# Tip sway from a compliant underlayer: where uniform softness enters

**The result under comment.** A long resist line of height $H$ and width $w$ stands on a bonded underlayer of thickness $t$ and constrained modulus $M_u$. A uniform net pressure $p$ pushes on one sidewall. The rotation of the foot adds a tip deflection $y_f$ to the bending deflection $y_b$, with

$$R_0=\frac{y_f}{y_b}=\frac{4t}{H}\,\frac{E}{(1-\nu^2)M_u},$$

where $E$ and $\nu$ are Young's modulus and Poisson's ratio of the resist. The premises are small deflections, a foot that stays plane, no net vertical load, and no sideways shift of the foot. The assumption examined here is that $M_u$ has the same value everywhere under the foot.

**Beside the bending deflection.** Strain along the line is zero, so the bending stiffness per unit length of line is $B=Ew^3/[12(1-\nu^2)]$. At height $z$ the moment is $p(H-z)^2/2$, and the curvature there moves the tip with lever arm $H-z$:

$$y_b=\int_0^H (H-z)\,\frac{p(H-z)^2}{2B}\,dz=\frac{pH^4}{8B}.$$

**Beside the word "springs".** A column of underlayer that cannot strain sideways answers a vertical displacement $u$ of its top with the stress $M_u u/t$. Neighbouring columns are taken as independent. The bond lets them pull as well as push.

**Beside the foot rotation: the assumption enters here.** Let $x$ run across the foot from its middle. A rotation $\theta$ gives $u=\theta x$, and the restoring moment per unit length is $K\theta$ with

$$K=\frac1t\int_{-w/2}^{w/2}M(x)\,x^2\,dx .$$

If $M(x)=M_u$, the modulus leaves the integral and $K_0=M_uw^3/(12t)$. The pressure exerts the moment $pH^2/2$ on the foot, so $y_f=H\theta=pH^3/(2K_0)$. Division by $y_b$ gives $R_0$. The factor 4 belongs to the uniform pressure, through the 8 in $y_b$ and the 2 in the foot moment.

**Dropping the assumption.** Let developer enter from both trenches and soften a strip of width $d$ along each edge of the foot. The modulus is $sM_u$ in these strips, with $0<s\le1$, and $M_u$ between them. The thickness stays $t$. This profile is even in $x$, so a pure rotation about the middle produces no net vertical force. With $a=d/w\le 1/2$, the integral gives

$$\frac{K}{K_0}=1-(1-s)\left[1-(1-2a)^3\right].$$

The foot moment and $y_b$ are unchanged. The new ratio is therefore $R=R_0K_0/K$, and expansion in $a$ yields

$$\frac{R}{R_0}=1+6(1-s)\frac dw+12(1-s)(2-3s)\frac{d^2}{w^2}+\dots$$

The term linear in $d/w$ is the first correction. At $a=1/2$ the strips meet, and the unexpanded formula returns $R=R_0/s$, the uniform result for modulus $sM_u$.

**Why an averaged modulus does not repair the formula.** The mean modulus under the foot is $M_u[1-2a(1-s)]$. Put into $R_0$, it gives a first correction of $2(1-s)d/w$, a third of the correct one. The missing factor 3 is the weight $x^2$: it equals $w^2/4$ at the edge, but its mean over the foot is $w^2/12$.

**If one edge alone is softened.** The profile is then uneven, and the foot also moves vertically by $u_0$ to keep the net force zero. Write $I_n=\int M(x)x^n\,dx/t$ over the foot. Zero force requires $u_0=-\theta I_1/I_0$, so the rotational stiffness is $I_2-I_1^2/I_0$. Since $I_1$ is itself proportional to $d$ at leading order, the second term starts at $d^2$. The first correction is $3(1-s)d/w$, half the two-sided value.

**How large it is for a softened underlayer.** Take a model line with $H=$ 60 nm and $w=$ 20 nm on an underlayer with $t=$ 5 nm. The assumed parameters are:

- resist: $E=$ 2 GPa, $\nu=$ 0.35
- underlayer: $M_u=$ 1 GPa, $s=$ 0.4, $d=$ 2 nm
- load: $p=$ 1 MPa

| Quantity | Uniform $M_u$ | First correction | Full profile |
|---|---|---|---|
| Foot-to-bending ratio | 0.760 | 1.03 | 1.07 |
| Tip sway from the foot (nm) | 0.810 | 1.10 | 1.15 |
| Total tip deflection (nm) | 1.88 | 2.17 | 2.21 |

The first correction raises the foot's contribution by 36 %, and the full profile raises it by 41.4 %. The total tip deflection grows by 17.9 % with the full profile, because the bending part, 1.07 nm, does not depend on the underlayer. These percentages do not depend on $p$, which cancels in every ratio.

Strip width $d$ runs from zero to $w/2$ in the plot of $R/R_0$, with $w=$ 20 nm and $s=$ 0.4 held fixed. The first correction follows the full profile at small $d$, then drops below it, and ends above it where the strips meet. The mean modulus gives too small a ratio for every strip width between the two ends, and agrees with the full profile only at $d=0$ and $d=w/2$, where the underlayer is uniform.

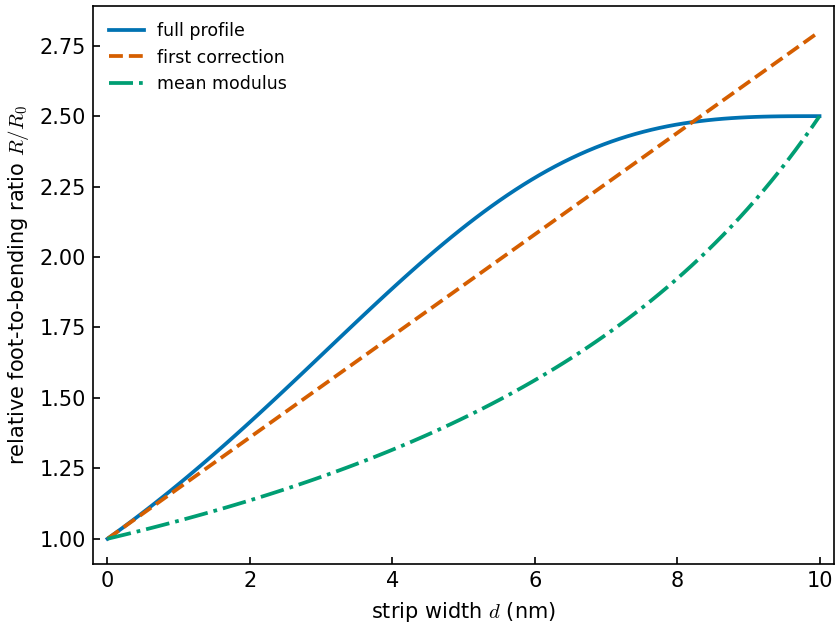

